\section*{When may a temperature-accelerated run stop?}

A vacancy in an oxide film sits in one basin of the energy landscape and can leave it along $M$ pathways. Temperature-accelerated dynamics watches the escapes at a high temperature $T_h$ and infers which escape would come first at the process temperature $T_l<T_h$. The problems below derive the time at which the hot run may end, and then apply it to a model of oxygen vacancies in MgO.

\paragraph{Premises and conventions.}
\begin{itemize}
\item Pathway $i$ has the rate $k_i(T)=\nu_i\,e^{-E_i/k_BT}$. Its barrier $E_i\ge 0$ and prefactor $\nu_i$ are the same at both temperatures.
\item Every prefactor satisfies $\nu_i\ge n$, with a known floor $n>0$.
\item After each escape the system is put back into the basin and equilibrated, and the clock counts time in the basin. The first times of the pathways are independent, and $P(t_i>t)=e^{-k_it}$.
\item The barrier of each observed pathway is computed once the pathway has been seen.
\item $\ln$ is the natural logarithm, and
\begin{equation}
\beta_l=\frac{1}{k_BT_l},\qquad \beta_h=\frac{1}{k_BT_h},\qquad \Delta=\beta_l-\beta_h>0,\qquad r=\frac{T_l}{T_h}=\frac{\beta_h}{\beta_l}<1 .
\end{equation}
\end{itemize}

\subsection*{Problem 1. From a hot time to a cold time}

Pathway $i$ is first seen at time $t_i$ in the hot run. Find a factor that turns $t_i$ into a valid first time at $T_l$, and show that the factor does not contain the prefactor.

\paragraph{Solution.} Multiply the hot time by the ratio of the two rates:
\begin{equation}
s_i=\frac{k_i(T_h)}{k_i(T_l)}\,t_i=t_i\,e^{E_i\Delta}.
\end{equation}
The prefactor cancels in the ratio. The distribution of $s_i$ follows from that of $t_i$:
\begin{equation}
P(s_i>s)=P\!\left(t_i>\frac{k_i(T_l)}{k_i(T_h)}\,s\right)=e^{-k_i(T_l)\,s}.
\end{equation}
This is the distribution of a first time at $T_l$. The $s_i$ are also independent, because each depends on its own $t_i$. The smallest $s_i$ therefore has the statistics of the first escape at $T_l$, both in its time and in its pathway. For two pathways, for example, the first one wins with probability $k_1(T_l)/[k_1(T_l)+k_2(T_l)]$.

The order of events can change under this map. A pathway seen later overtakes one seen earlier if its barrier is low enough:
\begin{equation}
s_2<s_1\quad\Longleftrightarrow\quad E_1-E_2>\frac{1}{\Delta}\ln\frac{t_2}{t_1}.
\end{equation}
So the hot run cannot simply end at its first event.

\subsection*{Problem 2. Which unseen pathways can still matter?}

At hot time $t$, let $s$ be the shortest extrapolated time found so far, with $t<s$. Find the barrier above which an unseen pathway can no longer replace the current winner.

\paragraph{Solution.} An unseen pathway with barrier $E$ will appear at some $t'>t$. Its extrapolated time then satisfies
\begin{equation}
t'e^{E\Delta}>t\,e^{E\Delta}.
\end{equation}
If the right-hand side is at least $s$, the pathway comes too late. This holds for every barrier at or above the ceiling
\begin{equation}
E_c(t)=\frac{1}{\Delta}\ln\frac{s}{t}.
\end{equation}
The ceiling falls as the run goes on. It also falls when a new event lowers $s$. The danger is thus confined to unseen pathways with $E<E_c(t)$.

\subsection*{Problem 3. How likely is a low barrier to remain unseen?}

Bound the probability that a given pathway with $E<E_c$ has not appeared by a fixed hot time $t$. State the condition that keeps this probability at or below a chosen $\delta$, where $0<\delta<1$.

\paragraph{Solution.} Such a pathway has a hot rate of at least $n\,e^{-\beta_hE_c}$, because its prefactor is at least $n$ and its barrier is below $E_c$. Hence
\begin{equation}
P(\text{unseen at }t)\le \exp\!\left(-n\,t\,e^{-\beta_hE_c}\right).
\end{equation}
The bound does not exceed $\delta$ if
\begin{equation}
n\,t\,e^{-\beta_hE_c}\ge c,\qquad c=\ln\frac{1}{\delta}.
\end{equation}
The floor $n$ is essential here. A barrier alone does not set a rate, and a pathway with an arbitrarily small prefactor could stay hidden for an arbitrarily long time.

\subsection*{Problem 4. The stopping time}

Insert the ceiling of Problem 2 into the condition of Problem 3 and solve for the earliest admissible $t$. Assume $ns>c$.

\paragraph{Solution.} The ceiling gives
\begin{equation}
e^{-\beta_hE_c(t)}=\left(\frac{t}{s}\right)^{\beta_h/\Delta},\qquad \frac{\beta_h}{\Delta}=\frac{r}{1-r}.
\end{equation}
The condition becomes
\begin{equation}
n\,t\left(\frac{t}{s}\right)^{r/(1-r)}\ge c .
\end{equation}
The left-hand side grows with $t$, so equality marks the earliest time. Collecting powers of $t$ gives $t^{1/(1-r)}=(c/n)\,s^{r/(1-r)}$. Raising both sides to the power $1-r$ yields $t=(c/n)^{1-r}s^{r}$, or
\begin{equation}
\boxed{\,t_{\mathrm{stop}}=\frac{c}{n}\left(\frac{n\,s}{c}\right)^{T_l/T_h}\,}
\end{equation}
The ceiling at this time is
\begin{equation}
E^*=E_c(t_{\mathrm{stop}})=k_BT_l\,\ln\frac{n\,s}{c},
\end{equation}
which is positive because $ns>c$. The gain in time is
\begin{equation}
\frac{s}{t_{\mathrm{stop}}}=\left(\frac{n\,s}{c}\right)^{1-r}>1 .
\end{equation}

Two limits check the formula. For $T_h\to T_l$ the exponent tends to 1 and $t_{\mathrm{stop}}\to s$, so the acceleration vanishes. For $T_h\to\infty$ within the same rate law, the exponent tends to 0 and $t_{\mathrm{stop}}\to c/n$.

The logarithmic sensitivities follow from $t_{\mathrm{stop}}=(c/n)^{1-r}s^r$:
\begin{equation}
\frac{\partial\ln t_{\mathrm{stop}}}{\partial\ln s}=r,\qquad
\frac{\partial\ln t_{\mathrm{stop}}}{\partial\ln n}=-(1-r),\qquad
\frac{\partial\ln t_{\mathrm{stop}}}{\partial\ln c}=1-r .
\end{equation}
A lower prefactor floor or a smaller $\delta$ lengthens the run.

\subsection*{Problem 5. Does the guarantee survive a moving target?}

In a run, $s$ is itself random and drops whenever a better event appears. The rule is to stop as soon as $t\ge t_{\mathrm{stop}}(s)$ with the current $s$. Show that each pathway is still missed with probability at most $\delta$, and find the largest miss probability. A pathway counts as missed if it is unseen at the stop although its extrapolated time would beat the accepted one.

\paragraph{Solution.} Pick one pathway and fix the first times of all the others. As long as the chosen pathway stays silent, those times determine the course of the run. Let this course stop at $\tau$ with shortest extrapolated time $s$, so that $\tau\ge t_{\mathrm{stop}}(s)$. If the others never trigger a stop, the run waits for the chosen pathway and cannot miss it.

The chosen pathway is missed when its first time lies after $\tau$ but before $s\,e^{-E\Delta}$. If this window is empty, the miss probability is zero. Otherwise, integrating the exponential density over the window gives
\begin{equation}
p=e^{-k(T_h)\tau}-e^{-k(T_l)s},
\end{equation}
where $k(T_h)\,e^{-E\Delta}=k(T_l)$ was used. A later $\tau$ lowers $p$, so the largest value belongs to $\tau=t_{\mathrm{stop}}(s)$. There the window is open for $E<E^*$, and Problem 3 gives $p<\delta$. This holds for every choice of the other first times, and therefore also on average over them.

For the largest value, define
\begin{equation}
\kappa=\frac{\nu}{n}\ge1,\qquad y=e^{\beta_h(E^*-E)}\ge1,\qquad q=\frac{T_h}{T_l}>1 .
\end{equation}
At $E^*$ and $\nu=n$ both exponents equal $c$. For other values they scale with the rates:
\begin{equation}
k(T_h)\,t_{\mathrm{stop}}=\kappa c\,y,\qquad k(T_l)\,s=\kappa c\,y^{q}.
\end{equation}
With $u=\kappa cy$ the miss probability reads
\begin{equation}
p=e^{-u}-\exp\!\left[-(\kappa c)^{1-q}u^{q}\right],\qquad u\ge\kappa c .
\end{equation}
At fixed $u$ it decreases as $\kappa$ grows, and the allowed range of $u$ shrinks. The worst case is therefore $\kappa=1$, a prefactor right at the floor:
\begin{equation}
p(y)=e^{-cy}-e^{-cy^{q}} .
\end{equation}
Setting $p'(y)=0$ gives
\begin{equation}
g(y)=\ln q+(q-1)\ln y-c\,(y^{q}-y)=0 .
\end{equation}
The derivative $p'$ has the sign of $g$. The function $g$ is concave on $y\ge1$, starts at $\ln q>0$ and tends to $-\infty$. It has one zero $y^*$, and $p_{\max}=p(y^*)$ is the maximum over $y\ge1$. Since $p(y)<e^{-cy}\le e^{-c}=\delta$, the maximum lies below $\delta$. It depends on $c$ and $T_h/T_l$, but not on $s$ or $n$. If the barrier range $E\ge0$ excludes $y^*$, then $p_{\max}$ remains an upper bound.

\subsection*{Problem 6. Oxygen vacancies in MgO}

Oxygen vacancies in MgO are to be followed at 1000 K with a hot run at 1800 K. The per-pathway limit is $\delta=0.01$, and the assumed prefactor floor is $n=1$ per picosecond. The model assumes fixed impurities on magnesium sites near the vacancy, arranged without any symmetry about it, so that its jumps are inequivalent and may have different barriers. In an invented record, three vacancy jumps A, B and C first appear at 40 ns, 90 ns and 160 ns. Their assumed barriers are 2.2 eV, 1.9 eV and 2.4 eV. No further pathway appears up to 400 ns. When may the run stop, and which jump is accepted?

\paragraph{Solution.} Here $c=4.61$ and $T_l/T_h=0.556$. Problem 1 gives the extrapolated times, and Problem 4 gives the stopping time after each event:

\begin{center}
\begin{tabular}{lccccc}
\hline
Jump & Hot time & Barrier & Cold time & Shortest $s$ & $t_{\mathrm{stop}}$ \\
 & (ns) & (eV) & (ms) & (ms) & (ns) \\
\hline
A & 40 & 2.2 & 3.39 & 3.39 & 388 \\
B & 90 & 1.9 & 1.62 & 1.62 & 258 \\
C & 160 & 2.4 & 38.0 & 1.62 & 258 \\
\hline
\end{tabular}
\end{center}

After A the run must continue, and B arrives before the stopping time set by A. Jump B is later than A in the hot run but earlier at the process temperature, so it takes the lead and shortens the required run. Jump C changes nothing. The run stops at 258 ns. Jump B is accepted, and the process clock advances by 1.62 ms. One nanosecond of the hot run then stands for 6.29 microseconds at the process temperature.

The ceiling at the stop is $E^*=1.70$ eV. Unseen jumps with barriers at or above this value cannot beat B. Each jump below it had a probability of at least $1-\delta$ of appearing by this hot time.

The plot below compares the ceiling $E_c(t)$, for the shortest time $s$ set by A or by B, with the detection limit $k_BT_h\ln(nt/c)$, below which a jump remains unseen with probability at most $\delta$; the temperatures are 1000 K and 1800 K, with $\delta=0.01$ and $n=1$ per picosecond. The run may stop where the falling ceiling meets the rising limit. Jump B lowers the ceiling and so moves this crossing from 388 ns to 258 ns.

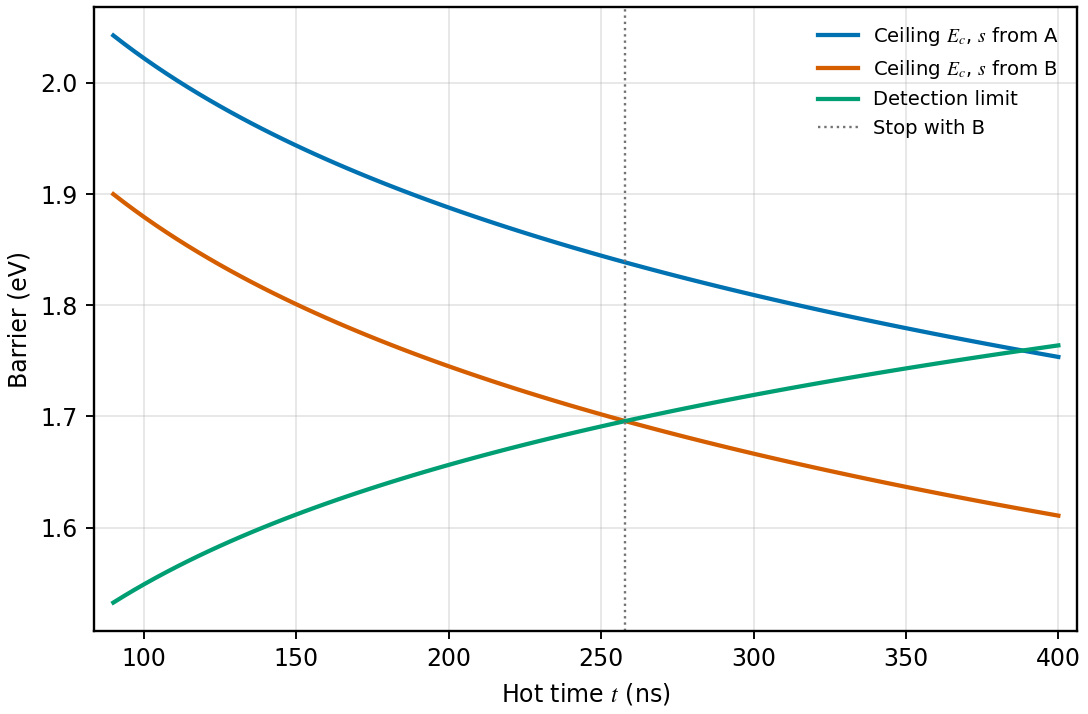

Stopping at the moment B appeared would have been premature. The ceiling at that moment equals the barrier of B, and the bound of Problem 3 on the probability of remaining unseen is then 0.650, far above $\delta$.

The floor $n$ also enters the cost. If it is lowered by a factor of 10 at the same $s$, the stopping time grows by the factor $10^{1-r}=2.78$.

These times belong to the model with its assumed impurities, barriers and prefactor floor.

\subsection*{Problem 7. A limit for all jumps together}

The limit $\delta$ in Problem 6 applies to each pathway separately. Let the model contain the jumps of the vacancy of Problem 6 to the nearest sites of the oxygen sublattice, and no other pathways. MgO has the rock-salt structure (compiled value, Miglio 2020). How long must the run last if the probability of missing any jump is to stay at or below $\delta$?

\paragraph{Solution.} In rock salt the oxygen sites form a face-centred cubic lattice. The impurities occupy magnesium sites, so every oxygen site remains a possible target. With cubic lattice constant $a$, the nearest sites, counted in the undistorted lattice, lie at $(\pm1,\pm1,0)\,a/2$ and the permutations of these vectors. There are three choices for the zero component and four sign combinations, so $M=12$.

The probability that at least one pathway is missed is at most the sum of the separate miss probabilities. It is sufficient to grant each pathway the share $\delta/M$, which replaces $c$ by
\begin{equation}
c_M=\ln\frac{M}{\delta}.
\end{equation}
At the same $s$ the stopping time becomes
\begin{equation}
t_{\mathrm{stop},M}=\frac{c_M}{n}\left(\frac{n\,s}{c_M}\right)^{T_l/T_h}
=t_{\mathrm{stop}}\left(\frac{c_M}{c}\right)^{1-T_l/T_h}.
\end{equation}
With $c_M=7.09$ and the record of Problem 6, the run stops at 312 ns instead of 258 ns. The record contains no new pathway in between, so jump B is accepted again and the process clock advances by the same 1.62 ms.

The result of Problem 5 also sharpens the verdict on the shorter run. For the present $c$ and temperature ratio, $p_{\max}$ is 0.235 percent per pathway. The rule with the original $\delta$ therefore misses one or more of the 12 jumps with a probability of at most $Mp_{\max}$, which is 2.82 percent. The plain sum $M\delta$ would give 12 percent. To guarantee the total limit $\delta$, the run to 312 ns is sufficient.